Logarithmic ageing of adhesion by capillary condensation

A particle rests on a flat film in moist vapour. Narrow gaps between the two rough surfaces fill with liquid one after another, and each filled gap pulls the particle down. The result derived here is

dF/d(ln t) = g f / [n s ln(1/H)].

F is the mean adhesion force and t the time since contact. H = p/p_sat is the relative vapour pressure, with 0 < H < 1. The liquid has n molecules per unit volume, and a nucleus has cross-section s. The number of gaps with heights between h and h + dh is g dh, so g is a number per unit height. Each liquid bridge adds the force f. The symbol k is the Boltzmann constant, T is the temperature, and ln is the natural logarithm. Attractive forces count as positive.

Cover the lines below each "Predict" until you have an answer of your own.

1. The premises

(a) The vapour is an ideal gas held at constant T and H.

(b) Both surfaces carry a thin liquid film from the start. The gap height h is the distance between the two film surfaces.

(c) A nucleus is a straight column of cross-section s. Its sides cost no free energy, and the films do not interact before they touch.

(d) Gap heights are spread evenly from 0 to h_m, with constant density g. Heights do not change during storage.

(e) At t = 0 every gap is empty. Each gap has one nucleation site, and the gaps fill independently.

(f) An empty gap with barrier ΔW fills at the constant rate 1/τ, where τ = τ₀ exp(ΔW/kT). The attempt time τ₀ is the same for all gaps.

(g) After nucleation the liquid spreads at once to a bridge of fixed cross-section A, again with sides that cost nothing. A filled gap stays filled during storage.

(h) The adhesion force is the attraction at the stored separation: a constant part F₀, plus f for each bridge.

2. The price of one molecule

Predict: the vapour is undersaturated. Does moving a molecule from it into the liquid cost free energy or release it?

It costs free energy. For an ideal gas at constant temperature, the chemical potential changes with pressure as dμ = kT dp/p. Integrate from the actual pressure p = H p_sat up to p_sat:

μ(p_sat) − μ(p) = kT ln(p_sat/p) = kT ln(1/H).

At p_sat the vapour and the liquid coexist, so they have equal chemical potentials. The liquid in that state therefore lies above the actual vapour by

Δμ = kT ln(1/H) > 0.   (1)

Making a liquid volume V in this state takes nV molecules. The work at fixed temperature and vapour chemical potential is nVΔμ − (p_sat − p)V. The model keeps the first term and omits the second.

3. The barrier of one gap

Let the films swell towards each other within a patch of area s. Call the total added liquid thickness z, with 0 ≤ z < h. The added volume is sz.

Predict: does the surface tension σ of the liquid enter the work while z is below h?

It does not. There are two liquid–vapour faces of area s before the swelling, and there are still two during it. By premise (c) the sides add nothing. The work is therefore

W(z) = n s z Δμ,   0 ≤ z < h.

It rises in a straight line until the films touch. At contact both faces vanish, which releases 2σs. The free energy of the joined column is

W_joined = s (n h Δμ − 2σ).   (2)

The highest point of the path is the limit z → h from below. With equation (1), the barrier is

ΔW = n s h Δμ = n s h kT ln(1/H).   (3)

In words, n s h is the number of molecules in the column, and each one costs kT ln(1/H).

Equation (2) also says which gaps favour liquid. The joined state lies below the empty state when W_joined < 0, which means

h < h_K = 2σ/(nΔμ).   (4)

We add the condition h_m < h_K, so that liquid is the favoured state in every gap of the set. The surface tension thus decides which gaps favour a bridge, while the barrier (3) decides how long they wait.

4. From a barrier to a waiting time

Insert the barrier (3) into the rate law of premise (f). The factor kT cancels in the exponent:

τ(h) = τ₀ exp(bh),   b = n s ln(1/H).   (5)

The quantity b is an inverse length. If one gap is taller than another by 1/b, its mean waiting time is longer by a factor e.

Predict: gaps are spread evenly in height. How are they spread in the logarithm of their waiting time?

Evenly as well. From equation (5), ln τ = ln τ₀ + bh, so d(ln τ) = b dh. The number of gaps per unit of ln τ is g/b, a constant. This even spread is the source of the logarithmic law.

A quick estimate follows. Suppose that at time t all gaps with τ(h) < t are full and all others are empty. The boundary height then satisfies τ₀ exp(bh*) = t, which gives

h*(t) = ln(t/τ₀)/b.   (6)

There are g h* filled gaps, so the bridge force is g f h*, and its slope against ln t is g f/b. Real filling is random, however, so the boundary is blurred. The next two sections show what the blur does.

5. The mean force with random filling

Let P(h,t) be the probability that a gap of height h is full. Empty gaps fill at the rate 1/τ and full gaps stay full, so

dP/dt = (1 − P)/τ(h),   P(h,0) = 0.

The solution is P = 1 − exp(−t/τ(h)). To check it, note that its time derivative is exp(−t/τ)/τ, which equals (1 − P)/τ, and that P vanishes at t = 0.

Write θ = t/τ₀. By equation (5), t/τ(h) = θ exp(−bh). Adding the mean forces of all gaps gives

F(t) = F₀ + g f ∫₀^{h_m} {1 − exp[−θ exp(−bh)]} dh.   (7)

The means add because the expectation of a sum is the sum of the expectations.

6. The slope against ln t

Since θ is proportional to t, the derivative with respect to ln t is θ d/dθ. The limits of integration do not depend on θ, and the integrand is smooth, so the derivative may be taken inside the integral:

dF/d(ln t) = g f ∫₀^{h_m} θ exp(−bh) exp[−θ exp(−bh)] dh.   (8)

Predict: can you find a function of h whose derivative is this integrand, apart from a constant factor?

Try exp[−θ exp(−bh)]. By the chain rule,

d/dh exp[−θ exp(−bh)] = b θ exp(−bh) exp[−θ exp(−bh)].

This is b times the integrand of (8). The integral is therefore the difference of the end values divided by b. Define the waiting time of the tallest gap as

τ_m = τ₀ exp(b h_m).

At h = h_m the exponent is −t/τ_m, and at h = 0 it is −t/τ₀. Hence

dF/d(ln t) = (g f/b) [exp(−t/τ_m) − exp(−t/τ₀)].   (9)

No approximation was made between (7) and (9). The bracket, called B(t), contains the whole effect of the finite range of heights.

Predict: for which times is B close to 1?

We need t much longer than τ₀, so that the second exponential is small, and t much shorter than τ_m, so that the first is close to 1. To turn this into a bound, use 1 − exp(−x) ≤ x for x ≥ 0:

0 < 1 − B(t) ≤ t/τ_m + exp(−t/τ₀).   (10)

In the window τ₀ ≪ t ≪ τ_m both terms on the right are small. With b from (5), equation (9) becomes

dF/d(ln t) = g f / [n s ln(1/H)].   (11)

This is the stated result. Its error within the model, as a fraction of the value (11), is bounded by (10). The slope agrees with that of the sharp boundary in section 4, so the blur leaves the slope unchanged in this window.

7. What the blur does to the force itself

Predict: the blur leaves the slope alone. Can it still shift the force?

It can, by a constant. Put u = θ exp(−bh) in (7). Then dh = −du/(bu), and u runs from θ down to t/τ_m. The bridge force becomes

F − F₀ = (g f/b) [E(θ) − E(t/τ_m)],   E(x) = ∫₀^x (1 − e^(−u))/u du.   (12)

Integrate E(θ) by parts, with ln u as the integral of 1/u. The boundary term at u = 0 vanishes because (1 − e^(−u)) ln u → 0 there. This leaves

E(θ) = (1 − e^(−θ)) ln θ − ∫₀^θ e^(−u) ln u du.

Split the last integral into the one from 0 to ∞ minus the one from θ to ∞. Euler's constant is γ = −∫₀^∞ e^(−u) ln u du. A second integration by parts gives

∫_θ^∞ e^(−u) ln u du = e^(−θ) ln θ + ∫_θ^∞ e^(−u)/u du.

The terms with e^(−θ) ln θ cancel, so

E(θ) = ln θ + γ + ∫_θ^∞ e^(−u)/u du.   (13)

The last integral is positive and smaller than e^(−θ)/θ. The other term in (12) obeys 0 ≤ E(t/τ_m) ≤ t/τ_m, because its integrand does not exceed 1. In the window of section 6 both corrections are small, and

F ≈ F₀ + (g f/b) [ln(t/τ₀) + γ].   (14)

Compared with the sharp boundary, random filling adds the constant force γ g f/b. Some gaps above h* fill early and some below it fill late, and the early ones outweigh the late ones by γ/b in height.

8. The growth between two times

Let t₁ < t₂ both lie in the window. Integrating (11) over ln t gives

F(t₂) − F(t₁) = (g f/b) ln(t₂/t₁).   (15)

The constant F₀ drops out, and so does τ₀. Equal ratios of time give equal gains in force, so each factor of 10 in time adds (g f/b) ln 10.

For t₁ ≤ t ≤ t₂, the right side of (10) is at most

ε = t₂/τ_m + exp(−t₁/τ₀).   (16)

The error of (15) within the model, as a fraction of the value (15) gives, therefore does not exceed ε.

9. The force of one bridge and the role of humidity

Predict: at fixed g, f, n and s, does a damper vapour make the adhesion age faster or slower?

Faster. As H rises towards 1, ln(1/H) falls and the slope (11) grows. Each molecule costs less, so the boundary h* climbs further for the same factor in time.

The force f may itself depend on humidity, and premise (g) fixes how. A bridge of cross-section A has the free energy of equation (2) with A in place of s:

W_bridge = A (n h Δμ − 2σ).

Its derivative with respect to h is the force needed to hold the surfaces apart, at fixed temperature and vapour chemical potential:

f = A n Δμ = A n kT ln(1/H).   (17)

This force does not depend on h, as the sum over gaps required. Now insert (17) into (11).

Predict: what remains of the humidity?

The factors n and ln(1/H) cancel:

dF/d(ln t) = g A kT/s.   (18)

For bridges of fixed A and nuclei of fixed s, a damper vapour fills more gaps per unit of ln t, but each bridge pulls less, and the two changes compensate. Humidity still sets the limits of the law, because it enters τ_m through b and enters the condition h_m < h_K through Δμ.

10. Illustration: an alumina particle on silicon nitride

The contact between an alumina particle and a silicon nitride film is represented by a model. Storage is at T = 295 K and 60 percent relative humidity, so H = 0.60. We ask how much the adhesion grows between t₁ = 10000 s and t₂ = 1000000 s.

The parameters of the model are all assumed:

Liquid number density: n = 33 nm⁻³
Surface tension: σ = 0.07 N/m
Nucleus cross-section: s = 1.5 nm²
Bridge cross-section: A = 15 nm²
Attempt time: τ₀ = 1 ns
Gaps per unit height: g = 50 nm⁻¹
Tallest gap: h_m = 1.8 nm

Step 1. Check that the gaps favour liquid. Equation (4) gives h_K = 2.04 nm, which exceeds h_m.

Step 2. Find the height scale. Equation (5) gives b = 25.3 nm⁻¹, so a height difference of 0.0395 nm changes the waiting time by a factor e.

Step 3. Check the time window. The tallest gap has the waiting time τ_m = 5.84 × 10¹⁰ s. Equation (16) gives ε = 1.7 × 10⁻⁵, which is below one part in a thousand, so the logarithmic law may be used.

Step 4. Find the force of one bridge. Equation (17) gives f = 1.03 nN.

Predict: the time grows by a factor of 100. By how much does the boundary height h* rise?

Equation (6) gives h* = 1.18 nm at t₁ and 1.37 nm at t₂. The rise corresponds to a mean of 9.1 new bridges.

Step 5. Find the ageing rate. Equation (11) gives

dF/d(ln t) = 2.04 nN,

or 4.69 nN for each factor of 10 in time.

Step 6. Find the growth. Equation (15) gives

F(t₂) − F(t₁) = 9.38 nN.

By equation (14), the bridge force F − F₀ is 62.1 nN at t₁ and 71.5 nN at t₂. These forces belong to the model contact with its assumed parameters.

Time t since contact runs from below τ₀ to beyond τ_m in the figure, which compares the full bridge force (12) with the logarithmic law (14) at T = 295 K, H = 0.60 and the assumed parameters listed above. Between the two marked times, away from both ends, the curves coincide. Beyond τ_m the full force levels off at g f h_m = 92.7 nN, because every gap is then filled, while the logarithmic law keeps rising.

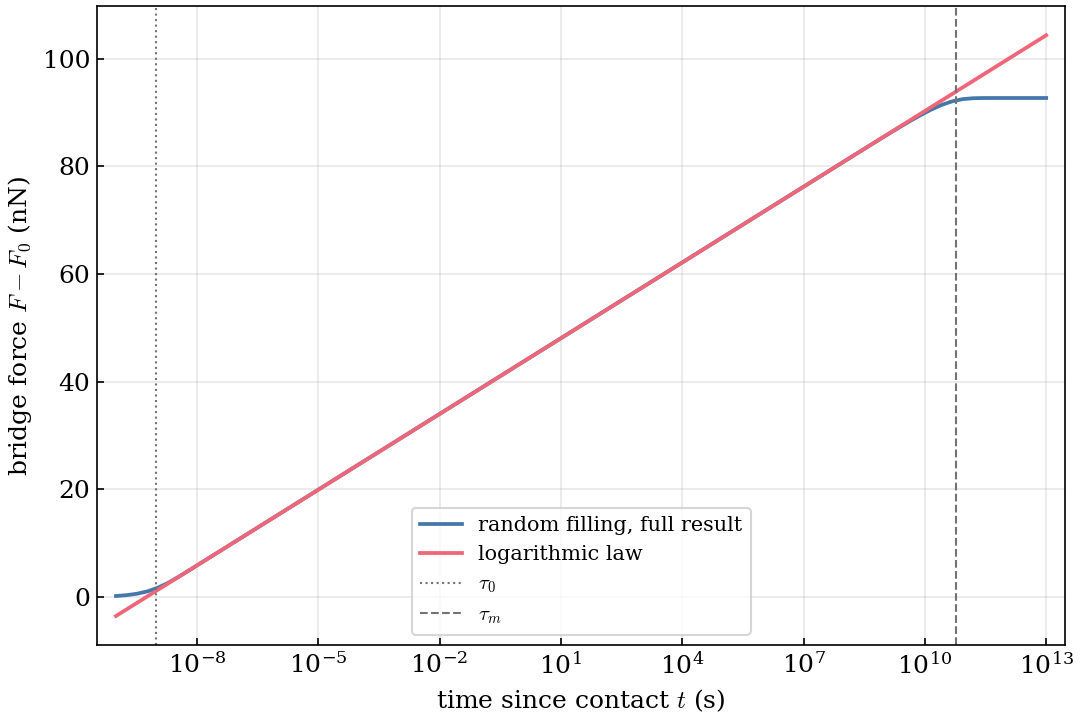

